# How long does a hot electron live? The Quinn–Ferrell lifetime in seven problems

**Model and conventions.** Free electrons of mass $m$, charge $-e$ and density $n$ move in a uniform neutralising background. SI units are used, and $V$ is the normalisation volume. The energy of an electron above the Fermi level is $\xi=E-E_F$. The lifetime $\tau$ is the inverse of the decay rate of a state's population, and the width is $\Gamma=\hbar/\tau$. The density parameter $r_s$ is defined by $\tfrac{4\pi}{3}(r_sa_0)^3=1/n$, with $a_0$ the Bohr radius.

Three premises hold throughout:

- The hot electron decays by scattering off one other electron, at the golden-rule rate.
- The interaction is statically screened, and its exchange amplitude is omitted.
- Rates are kept to leading order in $\xi/E_F$ and $k_BT/E_F$.

Cover each solution until you have answered the prompt above it.

## Problem 1. The screened interaction

Find the Thomas–Fermi interaction $W(q)$ between two electrons, and express its screening wave number $\kappa$ through the plasma frequency $\omega_p=\sqrt{ne^2/(\varepsilon_0m)}$ and the Fermi velocity $v_F$.

**Predict first.** Screening needs electrons that can respond. Which property of the Fermi level should set $\kappa$?

**Solution.** The Fermi wave number and energy are

$$k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m}.$$

The density of states at the Fermi level, per volume and for both spins, is

$$g=\frac{mk_F}{\pi^2\hbar^2}=\frac{3n}{2E_F}.$$

This is the property that sets $\kappa$. In the Thomas–Fermi response, a static potential energy $U$ changes the local density by $-gU$. One electron at the origin then gives Poisson's equation the form

$$-\nabla^2U=\frac{e^2}{\varepsilon_0}\left[\delta(\mathbf r)-gU\right].$$

Its Fourier transform is

$$W(q)=\frac{e^2}{\varepsilon_0(q^2+\kappa^2)},\qquad \kappa^2=\frac{e^2g}{\varepsilon_0}.$$

Insert $g=3n/(2E_F)$ and $E_F=mv_F^2/2$:

$$\kappa=\frac{\sqrt3\,\omega_p}{v_F}.$$

A second form will measure how strong the screening is. With $e^2/\varepsilon_0=4\pi\hbar^2/(ma_0)$ one finds $\kappa^2=4k_F/(\pi a_0)$, and therefore

$$X\equiv\frac{2k_F}{\kappa}=\sqrt{\pi a_0k_F}.$$

Since $k_F$ grows with density, high density means large $X$.

## Problem 2. What the Fermi sea can absorb

The hot electron hands over momentum $\hbar\mathbf q$ and energy $\Delta>0$. At zero temperature, find the density of electron–hole pairs that can take them up,

$$S(q,\Delta)=\frac2V\sum_{\mathbf p}f_{\mathbf p}(1-f_{\mathbf p+\mathbf q})\,\delta(E_{\mathbf p}+\Delta-E_{\mathbf p+\mathbf q}),$$

for small $\Delta$ and $0<q<2k_F$. Here $f$ is the occupation, and the factor 2 counts spin.

**Predict first.** The partner must start below $E_F$ and end above it. How should the number of such partners grow with $\Delta$?

**Solution.** Put the $z$ axis along $\mathbf q$. Energy conservation fixes one component of $\mathbf p$:

$$\frac{\hbar^2}{2m}(2p_zq+q^2)=\Delta,\qquad \frac{dp_z}{d\Delta}=\frac{m}{\hbar^2q}.$$

The transverse components fill a ring. Its outer edge comes from $|\mathbf p|<k_F$, and its inner edge from $|\mathbf p+\mathbf q|>k_F$. The ring's area is

$$\pi\left[(k_F^2-p_z^2)-(k_F^2-(p_z+q)^2)\right]=\pi(2p_zq+q^2)=\frac{2\pi m\Delta}{\hbar^2}.$$

The inner edge exists if $p_z+q<k_F$, that is, if $q/2+m\Delta/(\hbar^2q)<k_F$. For any fixed $q$ between $0$ and $2k_F$ this holds once $\Delta$ is small enough. Replacing the sum by $V\int d^3p/(2\pi)^3$ gives

$$S(q,\Delta)=\frac{2}{(2\pi)^3}\,\frac{2\pi m\Delta}{\hbar^2}\,\frac{m}{\hbar^2q}=\frac{m^2\Delta}{2\pi^2\hbar^4q}.$$

The number of partners grows linearly with $\Delta$.

## Problem 3. The golden-rule rate

Combine the pair density with the motion of the hot electron, which goes from $\mathbf k$ to $\mathbf k-\mathbf q$. Leave $W(q)$ general.

**Predict first.** One power of energy came from the partner. Where can a second power come from?

**Solution.** The golden rule, summed over momentum transfers, reads

$$\frac1\tau=\frac{2\pi}{\hbar}\int\!\frac{d^3q}{(2\pi)^3}\,W(q)^2\int_0^{\xi}\!d\Delta\;S(q,\Delta)\,\delta(\Delta-E_{\mathbf k}+E_{\mathbf k-\mathbf q}).$$

The upper limit is $\xi$ because the hot electron must land in an empty state. This freedom in its final energy supplies the second power.

Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. The energy loss is

$$E_{\mathbf k}-E_{\mathbf k-\mathbf q}=\frac{\hbar^2kq\mu}{m}-\frac{\hbar^2q^2}{2m}.$$

The integral of the delta function over $\mu$ is therefore $m/(\hbar^2kq)$. To leading order $k=k_F$ and $\mu=q/(2k_F)$, so $q$ runs up to $2k_F$. The formula for $S$ fails for $q$ below about $\Delta/(\hbar v_F)$. That interval shrinks to zero with $\Delta$, and the integrand stays bounded there because $W$ is screened, so the interval drops out at leading order.

Now collect the factors, using $d^3q\to2\pi q^2\,dq\,d\mu$:

$$\frac1\tau=\frac{2\pi}{\hbar}\,\frac{2\pi}{(2\pi)^3}\int_0^{2k_F}\!dq\;q^2\,W^2\,\frac{m}{\hbar^2k_Fq}\,\frac{m^2}{2\pi^2\hbar^4q}\int_0^\xi\Delta\,d\Delta .$$

All powers of $q$ outside $W$ cancel. The last integral is $\xi^2/2$, so

$$\frac1\tau=A\,\frac{\xi^2}{2},\qquad A=\frac{m^3}{4\pi^3\hbar^7k_F}\int_0^{2k_F}W(q)^2\,dq .$$

The square of the energy comes from counting states. The interaction enters through the constant $A$.

## Problem 4. The high-density limit

Insert the Thomas–Fermi interaction and take the limit of high density.

**Predict first.** A stronger bare interaction also screens itself more strongly. Will $1/\tau$ rise as $e^4$, or more slowly?

**Solution.** The required integral is

$$\int_0^{2k_F}\frac{dq}{(q^2+\kappa^2)^2}=\frac{\pi}{4\kappa^3}F(X),\qquad F(X)=\frac2\pi\left[\arctan X+\frac{X}{1+X^2}\right].$$

In $A$, replace $e^2/\varepsilon_0$ by $\kappa^2/g=\pi^2\hbar^2\kappa^2/(mk_F)$:

$$\frac1\tau=\frac{m^3\xi^2}{8\pi^3\hbar^7k_F}\,\frac{\pi^4\hbar^4\kappa^4}{m^2k_F^2}\,\frac{\pi F}{4\kappa^3}=\frac{\pi^2m\kappa}{32\hbar^3k_F^3}\,\xi^2F(X).$$

One power of $\kappa$ survives. At fixed density $\kappa\propto e$, so the prefactor of $F$ rises as $e$ and not as $e^4$.

With $\kappa=\sqrt3\,m\omega_p/(\hbar k_F)$ and $E_F^2=\hbar^4k_F^4/(4m^2)$ the rate becomes

$$\frac1\tau=\frac{\sqrt3\,\pi^2}{128}\,\omega_p\left(\frac{\xi}{E_F}\right)^2F(X).$$

For large $X$ the function expands as

$$F(X)=1-\frac{4}{3\pi X^3}+\dots,$$

so $F\to1$ at high density. This gives the **Quinn–Ferrell lifetime**

$$\boxed{\;\tau=\frac{128\,E_F^2}{\sqrt3\,\pi^2\,\omega_p\,(E-E_F)^2}\;}$$

At finite density the integral stops at $2k_F$ although its integrand is positive beyond. Hence $F<1$, and keeping $F$ lengthens the lifetime.

## Problem 5. One number for all densities

Write the boxed result as a constant times a power of $r_s$.

**Predict first.** $E_F$ scales as $r_s^{-2}$ and $\omega_p$ as $r_s^{-3/2}$. Which power of $r_s$ is left in $\tau$?

**Solution.** With the Hartree energy $E_h=\hbar^2/(ma_0^2)$, the definition of $r_s$ gives

$$E_F=\frac{E_h}{2r_s^2}\left(\frac{9\pi}{4}\right)^{2/3},\qquad \hbar\omega_p=\frac{\sqrt3\,E_h}{r_s^{3/2}}.$$

The powers combine to $r_s^{-4+3/2}=r_s^{-5/2}$:

$$\tau=\frac{K}{r_s^{5/2}\,(E-E_F)^2},\qquad K=\frac{32\,\hbar E_h}{3\pi^2}\left(\frac{9\pi}{4}\right)^{4/3}.$$

Numerically, $K$ = 263 fs eV². At equal excitation energy, the denser gas has the longer lifetime in this limit. Its larger $E_F$ outweighs its larger $\omega_p$.

## Problem 6. A warm Fermi sea

Extend the result to temperature $T$, for a state whose occupation is slightly disturbed while all other states stay in equilibrium.

**Predict first.** At $T=0$ the rate vanishes at $\xi=0$. Should it still vanish there when the Fermi edge is smeared?

**Solution.** Let $R_{\rm out}$ be the rate at which the state empties when full, and $R_{\rm in}$ the rate at which it fills when empty. Its occupation obeys

$$\frac{df}{dt}=-fR_{\rm out}+(1-f)R_{\rm in}.$$

A small deviation from equilibrium therefore decays at the rate $1/\tau=R_{\rm out}+R_{\rm in}$. The quasiparticle width is $\hbar$ times this sum.

Measure energies in units of $k_BT$ for the moment, with $f(y)=1/(e^y+1)$ and $\nu(y)=1/(e^y-1)$. To leading order the chemical potential equals $E_F$. In Problem 2 the factor $\Delta$ counted the allowed starting energies of the partner. Its thermal replacement is

$$\int_{-\infty}^{\infty}f(y)\,[1-f(y+\Delta)]\,dy=\frac{\Delta}{1-e^{-\Delta}}=\Delta\,[1+\nu(\Delta)].$$

For the reverse process, in which the partner gives up $\Delta$, the factor is $\Delta\,\nu(\Delta)$. The hot electron can now also gain energy, so $\Delta$ runs over both signs. The sum of both processes replaces $\xi^2/2$ by

$$I(\xi)=\int_{-\infty}^{\infty}\Delta\left\{[1-f(\xi-\Delta)][1+\nu(\Delta)]+f(\xi-\Delta)\,\nu(\Delta)\right\}d\Delta .$$

The products of $f$ and $\nu$ cancel. Since $1-f(\xi-\Delta)=f(\Delta-\xi)$,

$$I(\xi)=\int_{-\infty}^{\infty}\Delta\,[\nu(\Delta)+f(\Delta-\xi)]\,d\Delta .$$

**Pause again.** Can you get the dependence on $\xi$ without doing this integral?

Differentiate. The function $-f'(\Delta-\xi)$ has unit area and is symmetric about $\Delta=\xi$, so $dI/d\xi=\xi$ and $I(\xi)=\xi^2/2+I(0)$. At $\xi=0$ the bracket is $\nu+f=1/\sinh\Delta$. Expanding it in exponentials gives

$$I(0)=\int_{-\infty}^{\infty}\frac{\Delta\,d\Delta}{\sinh\Delta}=4\sum_{j=0}^{\infty}\frac{1}{(2j+1)^2}=\frac{\pi^2}{2}.$$

Back in ordinary units, $\xi^2/2$ has become $[\xi^2+(\pi k_BT)^2]/2$, and in the high-density limit

$$\frac1\tau=\frac{\sqrt3\,\pi^2\omega_p}{128E_F^2}\left[(E-E_F)^2+(\pi k_BT)^2\right].$$

The rate stays finite at the Fermi level, because a warm sea offers partners and empty states even there.

## Problem 7. Two-photon photoemission from aluminium

Represent Al by the free-electron model with $r_s$ = 2.07. Two photons of 4.0 eV each act on an Al(100) surface at 300 K. The first lifts an electron from a state at or below $E_F$ to an intermediate state, and the second lifts it to or above the vacuum level. Which intermediate energies can be reached, and what is the longest model lifetime among them?

**Predict first.** Will the longest lifetime sit at the lower or the upper end of the energy window?

**Solution.** Start with the window. The compiled work function $\Phi$ of Al(100) is 4.31 eV (Tran 2019). One photon is too weak to emit an electron from $E_F$. The first photon demands $\xi\le h\nu$, and the second demands $\xi+h\nu\ge\Phi$:

$$\Phi-h\nu\le\xi\le h\nu .$$

The window runs from 0.310 eV to 4.0 eV. Since $\tau$ falls as $\xi$ rises, the lower end has the longest lifetime.

The model parameters follow from $r_s$:

| Quantity | Value |
|---|---|
| $k_F$ | 17.5 nm⁻¹ |
| $E_F$ | 11.7 eV |
| $\hbar\omega_p$ | 15.8 eV |
| $X=2k_F/\kappa$ | 1.71 |
| $F(X)$ | 0.940 |

Now evaluate the lifetime at the lower end and at two energies further up. The last column divides the high-density result by $F$, which restores the integration limit $2k_F$.

| $\xi$ (eV) | $\tau$ at $T=0$ (fs) | $\tau$ at 300 K (fs) | $\tau/F$ at 300 K (fs) |
|---|---|---|---|
| 0.310 | 443 | 415 | 441 |
| 0.5 | 170 | 166 | 177 |
| 1.0 | 42.6 | 42.3 | 45.0 |

The longest Quinn–Ferrell lifetime in the window is thus 415 fs at 300 K, which corresponds to a width $\Gamma$ of 1.59 meV.

**Last prediction.** Between the second and third rows $\xi$ doubles. Does the lifetime fall by a factor of 4?

At $T=0$ it does. At 300 K the factor is 3.92, because the thermal term $\pi k_BT$ = 0.0812 eV does not double with $\xi$. The same term raises the decay rate at the lower end of the window by 6.86 percent, but at 1.0 eV by 0.660 percent.

At what excitation energy does the warm Fermi sea begin to limit the lifetime? The plot shows the high-density $\tau$ against $\xi$ for $r_s$ = 2.07, at $T=0$ and at 300 K. Well above $\pi k_BT$ the two curves nearly coincide, while below it the warm one levels off and the $T=0$ one keeps rising; the photoemission window begins above this crossover.

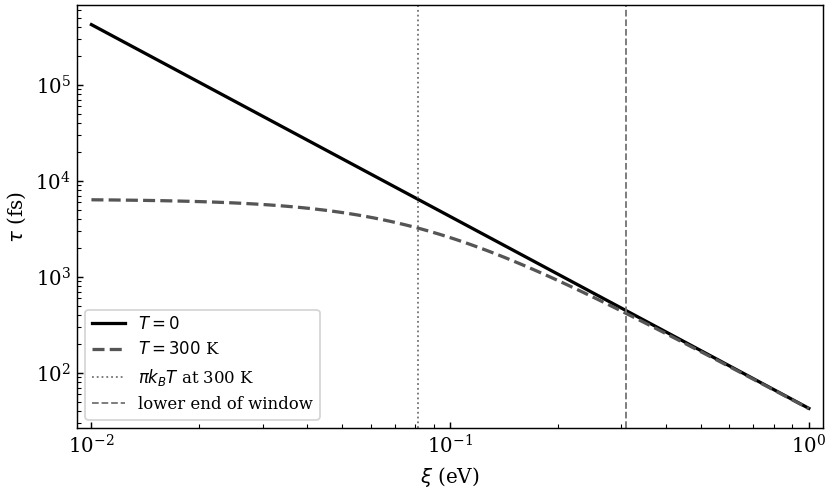

The factor $F$ acts equally at every energy: it lengthens each lifetime by 6.35 percent. These lifetimes belong to the free-electron model under the three premises stated at the start. Leading order in $\xi/E_F$ is one of them, and this ratio is 0.0265 in the first row and 0.0855 in the third.